Dear colleague,

When a molecule treated by quantum mechanics (QM) sits among the fixed point charges of a molecular-mechanics (MM) solvent, letting its electrons respond to those charges cannot raise the energy. To second order in the charges, the molecule spends on its own distortion half of the interaction energy that it gains. I shall derive this for you twice, state what each route assumes, and then put numbers to a model molecule with two hydrogen-bonded waters.

Conventions and the statement

Hold all nuclei and MM charges in place, use SI units, and describe the electrons in a fixed finite basis. The isolated molecule has the Hamiltonian H₀, with normalised ground state Ψ₀ and energy E₀. The MM charges qₖ at positions Rₖ create a potential φ, which couples to the charge-density operator ρ of the molecule's electrons and nuclei:

φ(r) = Σₖ qₖ/(4πε₀|r − Rₖ|),   V = ∫ ρ(r) φ(r) d³r.

Scale all MM charges by a factor λ. The Hamiltonian H₀ + λV has the normalised ground state Ψ(λ) and energy E(λ), and I write W(λ) = ⟨Ψ(λ)|V|Ψ(λ)⟩.

Electrostatic embedding lets the state relax in the full charges, so E_EE = E(1). By mechanical embedding I mean that the unrelaxed charge density of the isolated molecule interacts with the same charges, so E_ME = E₀ + W(0). The energy within the MM part and the van der Waals terms are taken to be the same in both schemes and independent of the electronic state; they cancel in the difference.

Define the energy difference ΔE, the distortion energy D and the change of interaction energy ΔU by

ΔE = E(λ) − E₀ − λW(0),
D = ⟨Ψ(λ)|H₀|Ψ(λ)⟩ − E₀,
ΔU = λ[W(λ) − W(0)].   (1)

Adding the last two lines gives ΔE = D + ΔU, and at λ = 1 we have ΔE = E_EE − E_ME. I shall show that, to second order in V and at λ = 1,

ΔE = −K/2,   D = +K/2,   ΔU = −K,   with K ≥ 0.   (2)

Call the field uniform if φ(r) = φ(0) − F·r wherever the molecule has charge. With total charge Q and dipole operator μ, the coupling is then V = Qφ(0) − μ·F. In that case the constant K is set by the static polarizability tensor α:

K = F·α·F.   (3)

First derivation: mixing in the excited states

Let |n⟩ be the orthonormal eigenstates of H₀, with |0⟩ = Ψ₀ nondegenerate, so that the gaps Gₙ = Eₙ − E₀ are positive for n ≥ 1. Write Vₙ₀ = ⟨n|V|0⟩. Expand the unnormalised ground state and its energy as

ψ = |0⟩ + λψ⁽¹⁾ + λ²ψ⁽²⁾ + …,
E(λ) = E₀ + λE⁽¹⁾ + λ²E⁽²⁾ + …,

with each correction to the state orthogonal to |0⟩. The terms in λ and λ² of the Schrödinger equation are

(H₀ − E₀)ψ⁽¹⁾ = −(V − E⁽¹⁾)|0⟩,
(H₀ − E₀)ψ⁽²⁾ = −(V − E⁽¹⁾)ψ⁽¹⁾ + E⁽²⁾|0⟩.

Project the first equation on ⟨0|. Its left side vanishes, so E⁽¹⁾ = V₀₀ = W(0): mechanical embedding is the energy through first order. Projecting the same equation on each excited state gives

ψ⁽¹⁾ = −Σₙ |n⟩ Vₙ₀/Gₙ,

where this and the following sums run over n ≥ 1. Now project the second equation on ⟨0|:

E⁽²⁾ = ⟨0|V|ψ⁽¹⁾⟩ = −K/2,   K = 2 Σₙ |Vₙ₀|²/Gₙ.   (4)

No term of this sum is negative, so K ≥ 0, and ΔE = −λ²K/2 + O(λ³).

Next evaluate the two parts separately. The norm is ⟨ψ|ψ⟩ = 1 + O(λ²), because ψ⁽¹⁾ is orthogonal to |0⟩. In the distortion energy ⟨ψ|H₀ − E₀|ψ⟩/⟨ψ|ψ⟩, each term that contains |0⟩ vanishes, since H₀ − E₀ annihilates that state. This removes the cross term with ψ⁽²⁾ as well, and leaves

D = λ²⟨ψ⁽¹⁾|H₀ − E₀|ψ⁽¹⁾⟩ + O(λ³)
  = λ² Σₙ Gₙ|Vₙ₀|²/Gₙ² + O(λ³)
  = λ²K/2 + O(λ³).

In the expectation value of V the two cross terms between |0⟩ and ψ⁽¹⁾ survive:

W(λ) = V₀₀ + 2λ Re⟨0|V|ψ⁽¹⁾⟩ + O(λ²) = V₀₀ − λK + O(λ²).

Hence ΔU = −λ²K + O(λ³), which completes (2). You can see the origin of the factor of two here: the same sum enters the interaction twice, from the bra and from the ket, and the distortion once.

In a uniform field the constant Qφ(0) has no matrix elements between different states, so Vₙ₀ = −⟨n|μ|0⟩·F. Inserting this into (4) gives (3), with

αᵢⱼ = 2 Re Σₙ ⟨0|μᵢ|n⟩⟨n|μⱼ|0⟩/Gₙ,   (5)

where i and j label Cartesian components. This tensor is the polarizability, because the first-order change of the dipole at λ = 1 is 2 Re⟨0|μᵢ|ψ⁽¹⁾⟩ = Σⱼ αᵢⱼFⱼ.

Second derivation: the work of switching on the charges

This route makes no use of excited states. Take a family of normalised trial states, labelled by real parameters x and independent of λ. Let h(x) and v(x) be the expectation values of H₀ and V in such a state. Define E(λ) as the minimum of h(x) + λv(x), reached at an interior point x(λ) that varies smoothly with λ. The definitions (1) now refer to these minimising states, with E₀ = h(x(0)) and W(λ) = v(x(λ)).

Differentiate the minimum with respect to λ:

dE/dλ = v(x(λ)) + (∂h/∂x + λ ∂v/∂x)·dx/dλ.

The bracket vanishes at a minimum. What remains is the Hellmann–Feynman theorem, dE/dλ = W(λ). Integrate it from zero and subtract the energy λW(0) of the frozen molecule:

ΔE = ∫ [W(s) − W(0)] ds,   s from 0 to λ.   (6)

Each increment of the charges thus meets the polarization built up so far, whereas ΔU in (1) pairs the final charges with the final polarization.

Expand the response in a Taylor series, whose coefficients define K and L on this route:

W(s) = W(0) − Ks + Ls² + O(s³).

Equation (6) gives ΔE, the last line of (1) gives ΔU, and their difference gives D:

ΔE = −Kλ²/2 + Lλ³/3 + O(λ⁴),
ΔU = −Kλ² + Lλ³ + O(λ⁴),
D = Kλ²/2 − 2Lλ³/3 + O(λ⁴).   (7)

The quadratic terms are those of (2). This time the factor 1/2 is the integral of s from 0 to 1.

The signs follow from the minimum property. Since x(0) minimises h, we have D ≥ 0 at each λ, and taking λ small in (7) gives K ≥ 0. Since x(0) is also an allowed trial point when the charges are on, E(λ) ≤ h(x(0)) + λv(x(0)), which says that ΔE ≤ 0. The inequality E_EE ≤ E_ME therefore holds without truncating any series.

For a uniform field, define α by the response of the mean dipole, αᵢⱼ = ∂⟨μᵢ⟩/∂Fⱼ at zero field. In the field sF the dipole changes by s α·F + O(s²), while Qφ(0) stays constant, so

W(s) − W(0) = −s F·α·F + O(s²).

Comparison with the Taylor series gives K = F·α·F, which is (3).

Both routes thus give, to second order in a uniform field,

E_EE − E_ME = −(1/2) F·α·F ≤ 0,

made of a distortion cost +(1/2) F·α·F and an interaction gain −F·α·F, so that D = −ΔU/2. If you know the field and the induced dipole δμ = α·F, you can write the cost as D = δμ·F/2.

What each route assumes

Both routes assume one common geometry, MM charges that do not respond to the molecule, and a coupling linear in those charges. Both take the interaction of mechanical embedding to be W(0). If you replace it by an energy U′ computed from fitted atomic charges, the difference between the embeddings becomes ΔE + W(0) − U′, and the argument above does not fix the sign of the added part.

The first route assumes a complete set of eigenstates of H₀ within the basis, and a nondegenerate ground state. For finite matrices these premises give the series a nonzero radius of convergence; it converges at λ = 1 if that radius exceeds 1. In return, the route expresses K and α through gaps and transition moments.

The second route assumes a minimum over a family of states that does not depend on λ, and a smooth path of that minimum from λ = 0 to λ = 1. The states need not be eigenstates of H₀. The family may be the single determinants of Hartree–Fock theory, for example, and E₀, K and α are then those of that family. If the family contains all states of the basis, the two routes expand the same function E(λ), so their constants K agree and the dipole derivative equals the sum (5).

On either route, the relation D = −ΔU/2 rests on keeping the linear term of the response and dropping the rest. Equation (7) gives the first correction:

D + ΔU/2 = −Lλ³/6 + O(λ⁴).

The uniform field is a separate premise, which enters (3) and was not used for (2). For charges close to the molecule, (2) holds with K calculated from the full potential φ.

A model molecule with two waters

Take as the QM part a model of a polar process-gas molecule. All parameters in this section are assumed, and the results are those of the model. A hydrogen-bond acceptor site A lies at the origin, and a partner site B lies on the positive z axis at the distance d = 1.2 Å.

The molecule has two orthonormal configurations, in which ρ is diagonal. In the first, both sites are neutral. In the second, A carries −e and B carries +e, where e is the elementary charge. The second lies δ = 2 eV above the first, and the matrix element of H₀ between them is −t, with t = 3 eV. The coupling V is zero in the neutral configuration and equals u = e(φ_B − φ_A) in the ionic one.

The lower root of the 2 × 2 secular equation, and its derivative, are

E(λ) = [δ + λu − G(λ)]/2,
W(λ) = (u/2)[1 − (δ + λu)/G(λ)],   (8)

where G(λ) = √[(δ + λu)² + 4t²] is the gap. Write G for G(0). Expanding W gives

K = 2t²u²/G³,   L = 3t²δu³/G⁵.

The first route gives the same K, since there is one excited state, with gap G and |V₁₀|² = u²t²/G². A uniform field F along z has u = −edF, so the polarizability along the axis is α = 2t²e²d²/G³. The model has G = 6.32 eV, a dipole of 1.97 D in debye units, and α/(4πε₀) = 1.48 Å³.

Each MM water has a charge of +0.4 e on each hydrogen and −0.80 e on the oxygen, a bond length b = 1.0 Å and a bond angle γ = 105°. One O–H bond points straight at A, with its hydrogen at the distance l₁ = 1.9 Å, along a line at θ = 60° to the negative z axis. The other hydrogen is displaced from this line perpendicular to the plane that contains the line and the axis. The second water is the image of the first under a half turn about z.

The bonded hydrogen, the oxygen and the free hydrogen then lie at l₁, l₂ = l₁ + b and l₃ = l₂ − b cos γ along the line, and at p₁ = p₂ = 0 and p₃ = b sin γ off it. On the axis, the two waters give

φ(z) = [2/(4πε₀)] Σₖ qₖ/√(lₖ² + pₖ² + 2z lₖ cos θ + z²),   (9)

with k running over the three atoms of one water. Thus φ_A = 1.61 V, φ_B = 0.812 V and u = −0.794 eV. Mechanical embedding gives the interaction energy W(0) = −271 meV. At λ = 1 the relaxation contributes the following, in meV, with the full values taken from (8):

Second order: ΔE = -22.43, D = 22.43, ΔU = -44.86
Through third order: ΔE = -23.32, D = 24.21, ΔU = -47.53
Full: ΔE = -23.27, D = 24.05, ΔU = -47.32

The third-order term moves each of the three quantities closer to its full value. The full ratio D/|ΔU| is 0.508, against 1/2 at second order, and the dipole rises to 2.31 debye.

The distortion cost D climbs almost as the mirror image of the net change ΔE when the charges are scaled up, while ΔU falls about twice as fast as ΔE. The figure shows you all three against λ, in full from (8) and as the second-order parabolas of (7), with δ = 2 eV, t = 3 eV and u = −0.794 eV held fixed. Each full curve lies a little farther from zero than its parabola, but even with the charges doubled the molecule spends close to half of its gain on distortion.

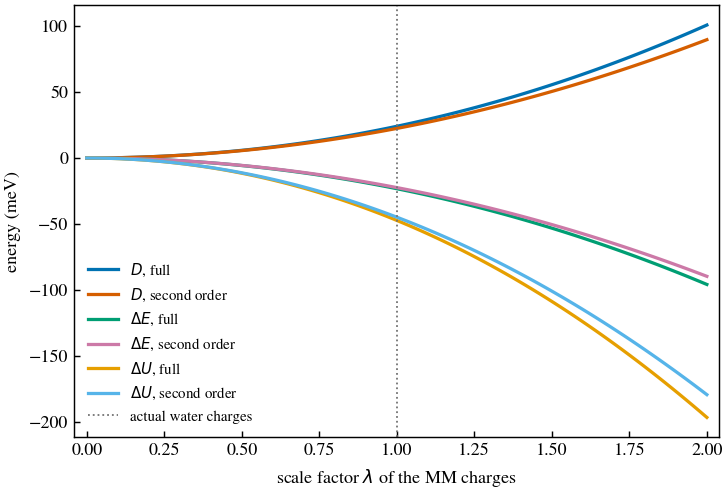

The field −dφ/dz from (9) is not uniform: it is 7.31 V/nm at A and 4.87 V/nm at B. Inserting these in −αF²/2 would give you -27.3 meV and -12.2 meV, on either side of the second-order value. Since K = α(u/ed)², the field that makes (3) hold in this model is the average along the bond, (φ_A − φ_B)/d = 6.62 V/nm, and with it you recover E_EE − E_ME = -22.4 meV at second order.